\section*{What is released, and when}

Chlorine atoms strike a clean n$^+$ silicon surface from time $t=0$ with constant flux $F$. A first-layer silicon atom leaves as SiCl$_4$ after $m=4$ successive additions, each of one chlorine atom. The model has three premises: sites act independently, an added atom is neither lost nor passed to a neighbour, and addition $i$ has the rate
\begin{equation}
k_i=c_iF ,
\end{equation}
where the effective cross section $c_i$ includes the reaction probability. The doping enters through the $c_i$, which are held fixed. Let $N$ be the number of first-layer sites per area and $R$ their release rate per area. Until thermal release is added below, the product leaves promptly at the last addition.

Let $P_j$ be the fraction of sites that hold $j$ added atoms. With the dose $D=Ft$, the rate equations become
\begin{equation}
\frac{dP_j}{dD}=c_jP_{j-1}-c_{j+1}P_j,\qquad P_0(0)=1 ,
\end{equation}
with $j=0,\dots,m-1$ and no gain term for $j=0$. Flux and time have dropped out separately. Hence
\begin{equation}
R=NF\,g(D),\qquad g=c_mP_{m-1},\qquad G(D)=\int_0^D g\,dD' .
\end{equation}
The released fraction $G$ and the ratio $R/F$ depend on the dose alone. The rate $R$ itself keeps a factor $F$ at fixed dose.

\section*{Dimensional analysis}

Let $\bar c=\frac1m\sum_i c_i$, and let $\nu$ be the rate of a possible thermal release step. Because independent sites make $R$ proportional to $N$,
\begin{equation}
\frac{R}{N\bar cF}=\Phi\!\left(\bar cFt,\ \frac{\nu}{\bar cF},\ \frac{c_i}{\bar c}\right).
\end{equation}
Three questions remain: how large the dose is, how unequal the cross sections are, and how fast thermal release is compared with chlorine supply.

\section*{Small dose: the onset law}

The dose $u_i$ spent waiting for addition $i$ is exponentially distributed with mean $1/c_i$, and the waits are independent. Therefore
\begin{equation}
g(D)=\Big(\prod_i c_i\Big)\int_{u_1+\dots+u_m=D}e^{-\sum_i c_iu_i}
=\Big(\prod_i c_i\Big)\frac{D^{m-1}}{(m-1)!}\Big\langle e^{-\sum_i c_iu_i}\Big\rangle .
\end{equation}
The integral runs over $u_1,\dots,u_{m-1}$ with all $u_i\ge0$. The brackets average uniformly over that region, whose volume is $D^{m-1}/(m-1)!$. By symmetry $\langle u_i\rangle=D/m$, so expansion of the exponential gives
\begin{equation}
R= N\,k_1\cdots k_m\frac{t^{m-1}}{(m-1)!}\left[1-\bar cD+O(D^2)\right].
\label{onset}
\end{equation}
Integration over the dose gives
\begin{equation}
G=\Big(\prod_i c_i\Big)\frac{D^m}{m!}\left[1-\frac{m}{m+1}\bar cD+O(D^2)\right].
\end{equation}

Let $g_0$ be the leading term of $g$ and $c_s$ the smallest cross section. Jensen's inequality bounds the average from below, and $\sum_i c_iu_i\ge c_sD$ bounds it from above:
\begin{equation}
e^{-\bar cD}\le\frac{g}{g_0}\le e^{-c_sD}.
\label{bounds}
\end{equation}
Since $e^{-\bar cD}\ge1-\bar cD$, a dose $D\le\varepsilon/\bar c$ keeps $g$ within a fraction $\varepsilon$ of $g_0$. The crossover dose is $1/\bar c$. There $G\le\prod_i(c_i/\bar c)/m!\le1/m!$, by the inequality of arithmetic and geometric means. For four additions, the power law thus ends before more than $1/24$ of the layer has gone.

\section*{Large dose: the slowest addition}

The mean release dose and its variance are sums over the independent waits:
\begin{equation}
M=\sum_i\frac1{c_i},\qquad V=\sum_i\frac1{c_i^2}.
\end{equation}
In time they become $M/F=\sum_i1/k_i$ and $V/F^2=\sum_i1/k_i^2$.

For distinct cross sections, partial fractions of the Laplace transform $\prod_i c_i/(c_i+s)$ give a sum of exponentials. The one with $c_s$ lasts longest:
\begin{equation}
1-G\simeq e^{-c_s(D-\Delta)},\qquad
\Delta=-\frac1{c_s}\sum_{i\ne s}\ln\!\left(1-\frac{c_s}{c_i}\right).
\end{equation}
For $c_s\ll c_i$ the delay is $\Delta=\sum_{i\ne s}1/c_i+\frac{c_s}{2}\sum_{i\ne s}1/c_i^2+\dots$

Let $c_r$ be the second smallest cross section. In $g$, the ratio of its exponential to the slowest one is
\begin{equation}
-Q\,e^{-(c_r-c_s)D},\qquad
Q=\prod_{i\ne r,s}\frac{c_i-c_s}{c_i-c_r}.
\end{equation}
Its magnitude falls to $\varepsilon$ at $D_{\rm late}=\ln(Q/\varepsilon)/(c_r-c_s)$.

\section*{Equal or unequal cross sections}

The relative width of the release is $w=\sqrt V/M$, with $1/\sqrt m\le w\le1$. There are two limits.
\begin{itemize}
\item Nearly equal steps: write $1/c_i=(M/m)(1+\delta_i)$ with $\sum_i\delta_i=0$. Then $w\simeq m^{-1/2}\left(1+\frac1{2m}\sum_i\delta_i^2\right)$.
\item One slow step: $M=\frac1{c_s}\left(1+\sum_{i\ne s}c_s/c_i\right)$ and $w\simeq1-\sum_{i\ne s}c_s/c_i$.
\end{itemize}
The slow step supplies half of the mean dose when $1/c_s=\sum_{i\ne s}1/c_i$, which marks the crossover.

\section*{High flux: thermal release takes over}

Now let the finished SiCl$_4$ wait on the surface and leave with rate $\nu$. The mean release time becomes
\begin{equation}
\bar t=\frac MF+\frac1\nu=\frac MF\left(1+\frac F{F^*}\right),\qquad F^*=\nu M .
\end{equation}
For $F\ll F^*$ the supply sets the mean time. For $F\gg F^*$, $\bar t=(1+F^*/F)/\nu$.

The onset is more sensitive. Averaging the leading law over the thermal wait $u$ gives
\begin{equation}
R_0=N\Big(\prod_i k_i\Big)\int_0^t\nu e^{-\nu u}\frac{(t-u)^{m-1}}{(m-1)!}\,du .
\end{equation}
By \eqref{bounds}, the full rate lies between $e^{-\bar cFt}R_0$ and $R_0$. Integration by parts gives the late form, and expansion of $e^{-\nu u}$ the early one:
\begin{equation}
\frac{R_0}{N\prod_i k_i}\simeq
\begin{cases}
\dfrac{t^{m-1}}{(m-1)!}\left(1-\dfrac{m-1}{\nu t}\right), & \nu t\gg1,\\[2ex]
\dfrac{\nu t^m}{m!}\left(1-\dfrac{\nu t}{m+1}\right), & \nu t\ll1 .
\end{cases}
\end{equation}
The leading terms meet at $t=m/\nu$. The onset law \eqref{onset} therefore needs the window $m/\nu\ll t\ll1/(\bar cF)$, which closes at
\begin{equation}
F_w=\frac{\nu}{m\bar c}\le\frac{F^*}{m^2}.
\end{equation}
The inequality follows from $M\ge m/\bar c$. With four additions, the onset loses its dose law at a flux at least 16 times below the crossover of the mean time.

\section*{Numbers for chlorine at 400 K}

Take a Maxwellian gas of Cl atoms (mass 35.45 amu) with partial pressure 0.1 Pa, and gas and surface at 400 K. The flux is
\begin{equation}
F=\frac{p}{\sqrt{2\pi m_{\rm Cl}k_BT}},
\end{equation}
or 2.21 × 10¹⁷ cm$^{-2}$\,s$^{-1}$. The assumed cross sections $c_1,\dots,c_4$ are 10⁻¹⁵, 5 × 10⁻¹⁶, 2 × 10⁻¹⁶ and 5 × 10⁻¹⁷ cm$^2$, and the assumed site density is $N=$ 7 × 10¹⁴ cm$^{-2}$. The results belong to this model.

The mean release dose is 2.80 × 10¹⁶ cm$^{-2}$, reached after 127 ms, with a standard deviation of 93.7 ms. The relative width is 0.741. The slow-step crossover lies at $c_4=$ 1.25 × 10⁻¹⁶ cm$^2$; the assumed $c_4$ is smaller, so the last addition supplies more than half of the mean dose.

With tolerance $\varepsilon=$ 0.1, prompt release gives:

\begin{center}
\begin{tabular}{lccccc}
Dose & $D$ (cm$^{-2}$) & $t$ (ms) & $G$ & $R$ (cm$^{-2}$\,s$^{-1}$) & $g/g_0$\\
\hline
$\varepsilon/\bar c$ & 2.29 × 10¹⁴ & 1.03 & 5.25 × 10⁻⁷ & 1.40 × 10¹² & 0.905\\
$1/\bar c$ & 2.29 × 10¹⁵ & 10.3 & 0.00270 & 6.05 × 10¹⁴ & 0.393\\
$M$ & 2.80 × 10¹⁶ & 127 & 0.618 & 2.90 × 10¹⁵ & 0.00102\\
\end{tabular}
\end{center}

The late exponential has delay $\Delta=$ 8.89 × 10¹⁵ cm$^{-2}$, and $D_{\rm late}=$ 1.92 × 10¹⁶ cm$^{-2}$.

The plot below shows the prompt release rate $R$ against dose, with the flux fixed at 2.21 × 10¹⁷ cm$^{-2}$\,s$^{-1}$ and the cross sections and site density as assumed above. The full result leaves the leading onset law around $1/\bar c$, passes through a maximum, and approaches the late exponential near $D_{\rm late}$. Between these two doses neither limiting law suffices.

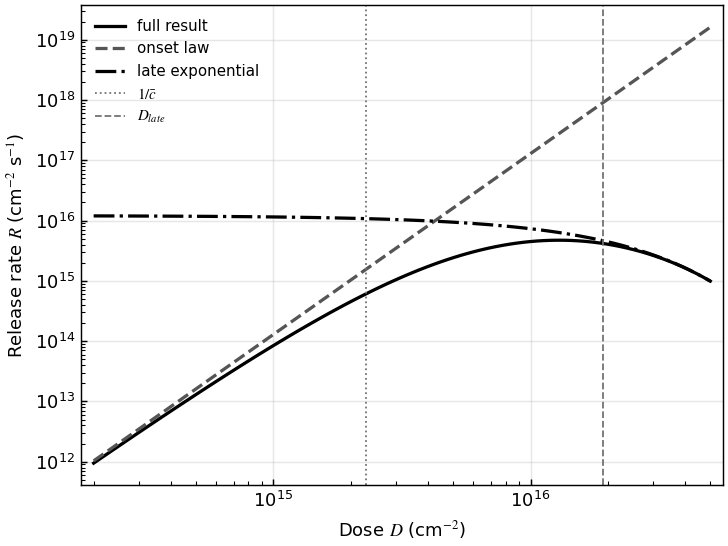

For thermal release, assume $\nu=\nu_0e^{-E/k_BT}$ with $\nu_0=$ 10¹³ s$^{-1}$ and $E=$ 0.6 eV. Then $\nu=$ 2.76 × 10⁵ s$^{-1}$, $F_w=$ 1.58 × 10²⁰ cm$^{-2}$\,s$^{-1}$ and $F^*=$ 7.72 × 10²¹ cm$^{-2}$\,s$^{-1}$. The ratio $F/F_w$ is 0.00140, so the onset window is open. At dose $\varepsilon/\bar c$ the thermal correction $(m-1)/(\nu t)$ is 0.0105, smaller than $\varepsilon$.

At this fixed flux and with fixed cross sections, cooling the surface closes the window at
\begin{equation}
T_w=\frac{E}{k_B\ln[\nu_0/(m\bar cF)]},
\end{equation}
which is 290 K.